# Pressure-independent thermophoretic levitation diameter

**Claim.** A hot wafer faces upward, and the gas temperature falls with height. A sphere above it that is small against the mean free path is pushed up by the heat flux. This force balances the weight at the diameter

$$d_L=\frac{16\,\kappa_{tr}\,G}{5\pi\,\bar c\,\rho_p\,g},\qquad G=\left|\frac{dT}{dz}\right| .$$

Smaller spheres are lifted and larger ones sink. The gas pressure does not appear.

## Conventions and common premises

- $z$ points up, away from the wafer, so $dT/dz=-G$.
- The gas is monatomic, dilute and at rest, with molecular mass $m$, number density $n$ and uniform pressure $p=nk_BT$. Its translational conductivity $\kappa_{tr}$ is then its whole conductivity.
- Speeds: $c_0=\sqrt{2k_BT/m}$ is the most probable speed, $\bar c=\sqrt{8k_BT/(\pi m)}=2c_0/\sqrt\pi$ the mean speed.
- $f(\mathbf v)$ is the number of molecules per volume and per velocity volume.
- The sphere has radius $R=d/2$ and density $\rho_p$. It is at rest, and $R\ll\lambda$, with $\lambda$ the mean free path. Arriving molecules therefore carry the $f$ of the undisturbed gas.
- $\lambda G/T\ll1$: first order in the gradient is kept.
- The sphere is many $\lambda$ away from any wall.

Both routes seek the upward force $F$.

## Route 1: moment distribution and surface traction

**Step 1. Distribution.** Let $\mathbf w=\mathbf v/c_0$ and $f_0=n\,\pi^{-3/2}c_0^{-3}e^{-w^2}$. Take Grad's thirteen-moment form for a gas with a heat flux $q$ along $z$, no flow and no shear stress:

$$f=f_0\left[1+a\,w_z\left(w^2-\tfrac52\right)\right].$$

Angle brackets denote averages over $\pi^{-3/2}e^{-w^2}$. The mean flow vanishes, because

$$\left\langle w_z^2\left(w^2-\tfrac52\right)\right\rangle=\tfrac13\left(\tfrac{15}{4}-\tfrac{15}{4}\right)=0 .$$

**Step 2. Amplitude from the heat flux.**

$$q=\tfrac12 m n c_0^3\,a\left\langle w^2w_z^2\left(w^2-\tfrac52\right)\right\rangle=\tfrac12 m n c_0^3\,a\cdot\tfrac54 .$$

With $mnc_0^2=2p$ this gives

$$a=\frac{4q}{5pc_0}.$$

**Step 3. Momentum arriving on a surface element.** The outward normal $\hat n$ makes the angle $\theta$ with $\hat z$. Write $\hat z=\cos\theta\,\hat n+\sin\theta\,\hat t$, with $\hat t$ tangential. Molecules with $w_n<0$ arrive, at a rate proportional to $|w_n|$. The part of the arriving momentum proportional to $a$ is, per area and time,

$$P_n=mnc_0^2\,a\cos\theta\,J_n,\qquad P_t=mnc_0^2\,a\sin\theta\,J_t .$$

The two half-space integrals, with $x=|w_n|$, are

$$J_n=\frac1{\sqrt\pi}\int_0^\infty x^3\left(x^2-\tfrac32\right)e^{-x^2}dx=\frac1{4\sqrt\pi},$$

$$J_t=\frac1{\sqrt\pi}\int_0^\infty x\left(\tfrac12x^2-\tfrac14\right)e^{-x^2}dx=\frac1{8\sqrt\pi}.$$

The tangential components have been averaged over their Gaussians: $\langle w_t^2+w_s^2\rangle=1$ in the first line, $\langle w_t^2\rangle=\tfrac12$ and $\langle w_t^2(w_t^2+w_s^2)\rangle=1$ in the second. Here $w_s$ is the component along the second tangent.

**Step 4. Departing molecules.** Let the surface be isothermal and re-emit diffusely. The change in the arrival rate is proportional to

$$\int_0^\infty x^2\left(x^2-\tfrac32\right)e^{-x^2}dx=\tfrac{3\sqrt\pi}{8}-\tfrac{3\sqrt\pi}{8}=0 .$$

Every element thus emits at the same rate and temperature. The recoil is a uniform normal pressure, whose sum over the sphere is zero. The uniform pressure from $f_0$ also sums to zero.

**Step 5. Sum over the sphere.**

$$F=R^2\int\left(P_n\cos\theta+P_t\sin\theta\right)d\Omega
=2p\,a\,R^2\left(\frac{4\pi}{3}J_n+\frac{8\pi}{3}J_t\right)=2p\,a\,R^2\,\frac{2\sqrt\pi}{3}.$$

Insert $a$; the pressure cancels:

$$F=\frac{16\sqrt\pi}{15}\frac{R^2q}{c_0}=\frac{32}{15}\frac{R^2q}{\bar c}.$$

**Step 6. Fourier's law.** With $q=\kappa_{tr}G$,

$$F=\frac{32}{15}\frac{R^2\kappa_{tr}G}{\bar c}.$$

This is Waldmann's force. It points up, from hot to cold.

## Route 2: last collisions and a beam on a disc

**Step 1. Where arriving molecules come from.** Let collisions occur at the rate $1/\tau$, independent of speed. Let each collision return the molecule to the Maxwell distribution $f_{loc}(z,v)$ of the place where it happens, with the local $T(z)$ and $n=p/(k_BT)$. This is the Bhatnagar–Gross–Krook model. A molecule that reaches the sphere, at $z=0$, with velocity $\mathbf v$ had its last collision a time $t$ earlier, at height $-v_zt$:

$$f(\mathbf v)=\int_0^\infty\frac{dt}{\tau}\,e^{-t/\tau}f_{loc}(-v_zt,v)
= f_{loc}-\tau v_z\frac{\partial f_{loc}}{\partial z}$$

to first order in the gradient, since the mean of $t$ is $\tau$. A variation of $\tau$ with height enters at second order.

The model keeps the gas at rest: the particle flux is $-\tfrac{\tau}{3}\,d(n\langle v^2\rangle)/dz=-(\tau/m)\,dp/dz=0$.

**Step 2. Momentum given by a beam.** Molecules of velocity $\mathbf v$ strike the sphere at the rate $\pi R^2vf\,d^3v$. Let them reflect specularly. At the angle of incidence $i$ the deflection is $\pi-2i$, and the area weight of the disc is $\sin2i\,di$. The mean cosine of the deflection is

$$-\int_0^{\pi/2}\cos2i\,\sin2i\,di=0 .$$

The reflected molecules carry no mean momentum. Each arrival gives up $m\mathbf v$ on average:

$$F=\pi R^2m\int v\,v_z\,f\,d^3v .$$

**Step 3. Force in terms of $\tau$.** The term $f_{loc}$ is even in $v_z$ and drops out. Replace $v_z^2$ by $v^2/3$ in the other:

$$F=-\frac{\pi R^2m\tau}{3}\frac{d}{dz}\left(n\langle v^3\rangle\right),\qquad n\langle v^3\rangle=\frac{4p\bar c}{m}.$$

At uniform $p$, $d\bar c/dz=-\bar cG/(2T)$. Hence

$$F=\frac{2\pi}{3}R^2\,p\tau\,\frac{\bar cG}{T}.$$

**Step 4. Conductivity in terms of $\tau$.** The same flights carry the energy:

$$q=-\frac{m\tau}{6}\frac{d}{dz}\left(n\langle v^4\rangle\right),\qquad n\langle v^4\rangle=\frac{15\,p\,k_BT}{m^2}.$$

Therefore

$$q=\frac{5k_Bp\tau}{2m}\,G,\qquad \kappa_{tr}=\frac{5k_Bp\tau}{2m}.$$

**Step 5. Eliminate $\tau$.** Put $p\tau=2m\kappa_{tr}/(5k_B)$ into the force and use $m/(k_BT)=8/(\pi\bar c^2)$:

$$F=\frac{4\pi}{15}R^2\kappa_{tr}G\,\frac{m\bar c}{k_BT}=\frac{32}{15}\frac{R^2\kappa_{tr}G}{\bar c}.$$

The force of Route 1 is recovered.

## Balance with the weight

Set $F$ equal to the weight, with $R=d_L/2$:

$$\frac{32}{15}\frac{d_L^2}{4}\frac{\kappa_{tr}G}{\bar c}=\frac{\pi}{6}d_L^3\rho_pg
\quad\Rightarrow\quad d_L=\frac{16\,\kappa_{tr}G}{5\pi\bar c\rho_pg}.$$

The force grows as $d^2$, the weight as $d^3$. Their ratio is $d_L/d$, so a sphere released at rest starts with the upward acceleration

$$g\left(\frac{d_L}{d}-1\right).$$

**Why pressure drops out.** For binary collisions in a dilute gas at fixed $T$, $1/\tau\propto n\propto p$. Then $p\tau$, and with it $\kappa_{tr}$, depends on $T$ alone. At lower pressure fewer molecules arrive, but they come from farther away and differ more in temperature. The two factors cancel in $p\tau$.

## Pressure window

Define $\lambda=\bar c\tau$. From Route 2,

$$\lambda=\frac{16\,\kappa_{tr}T}{5\pi\bar c\,p},\qquad \frac{d_L}{\lambda}=\frac{pG}{\rho_pgT}.$$

Choose tolerances $\lambda G/T\le\epsilon_g$ and $d_L/\lambda\le\epsilon_d$. They bound the pressure from both sides:

$$\frac{\rho_pg\,d_L}{\epsilon_g}\;\le\;p\;\le\;\frac{\epsilon_d\,\rho_pgT}{G}.$$

The upper bound contains neither the conductivity nor the molecular mass.

## Numbers: model nitride spheres in argon

The model represents titanium nitride particles in argon carrier gas.

| Quantity | Value | Status |
|---|---|---|
| pressure $p$ | 10 Pa | given |
| gradient $G$ | 30 K/mm | given |
| gas temperature at the sphere $T$ | 600 K | given |
| molecular mass $m$ | 39.95 amu | given |
| gravity $g$ | 9.81 m/s² | given |
| conductivity $\kappa_{tr}$ | 0.03 W/(m K) | assumed |
| sphere density $\rho_p$ | 5000 kg/m³ | assumed |
| tolerances $\epsilon_g$, $\epsilon_d$ | 0.2, 0.1 | chosen |

Results for this model:

- Mean speed: $\bar c$ = 564 m/s.
- Levitation diameter: $d_L$ = 0.0331 mm.
- Mean free path: $\lambda$ = 3.25 mm, so $\lambda/d_L$ = 98.1.
- Gradient parameter: $\lambda G/T$ = 0.163.
- Pressure window: 8.13 Pa to 98.1 Pa. The given pressure lies inside it.
- A sphere of diameter 0.01 mm is lifted, with an initial acceleration of 2.31 $g$.

The upward force and the weight cross at $d_L$ = 0.0331 mm: the force is the larger of the two for smaller spheres, the weight for larger ones. Both are plotted against the sphere diameter $d$ for the model spheres in argon, with $G$ = 30 K/mm, $T$ = 600 K, $\kappa_{tr}$ = 0.03 W/(m K) and $\rho_p$ = 5000 kg/m³ held fixed.

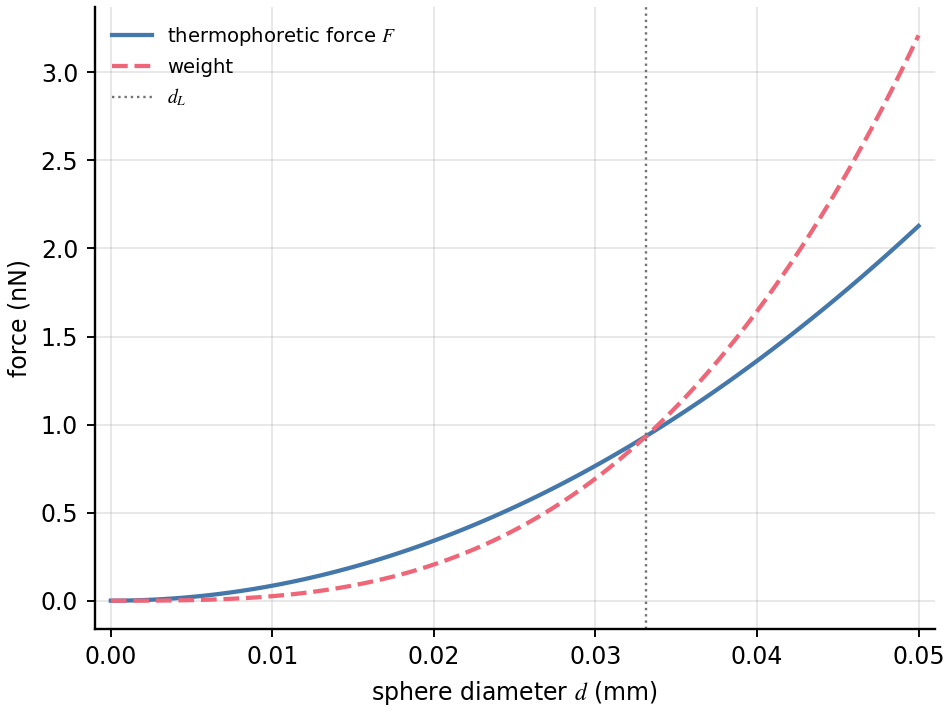

## Consequences

**The balance is unstable in a conducting layer.** Let $q$ be the same at all heights, as in steady one-dimensional conduction without heat sources. Then

$$d_L=\frac{16\,q}{5\pi\bar c\rho_pg},\qquad \frac{d\,d_L}{dz}=\frac{G}{2T}\,d_L>0 .$$

Displace a balanced sphere upward: the local $d_L$ now exceeds its diameter, and the net static force points up. Displace it downward, and the net force points down.

**Hollow spheres.** The force depends on the outer radius, the weight on the mean density. If half the volume is void, $\rho_p$ is halved and the outer levitation diameter doubles.

**Choice of gas at fixed heat flux.** At fixed $q$ and $T$, $d_L\propto1/\bar c\propto\sqrt m$. A fourfold molecular mass doubles $d_L$.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| velocity distribution | Grad form postulated | follows from last collisions |
| collisions | no explicit model | one $\tau$ for all speeds |
| conductivity | enters through Fourier's law | computed from $\tau$, then used to eliminate it |
| reflection | diffuse, isothermal sphere | specular |
| summation | traction over the surface | beam over the cross-section |

Both use the common premises listed at the start. Pressure independence needs one more: binary collisions in a dilute gas, which make $\kappa_{tr}$ a function of $T$ alone.

**Link between the distributions.** At uniform pressure,

$$\frac{\partial\ln f_{loc}}{\partial z}=\left(w^2-\tfrac52\right)\frac1T\frac{dT}{dz}.$$

Route 2 therefore produces the velocity dependence that Route 1 postulates.

**Link between the reflection laws.** For this distribution the departing molecules carry no net momentum under either law. If a fixed fraction of arrivals reflects diffusely from an isothermal sphere and the rest specularly, the force, and hence $d_L$, is unchanged.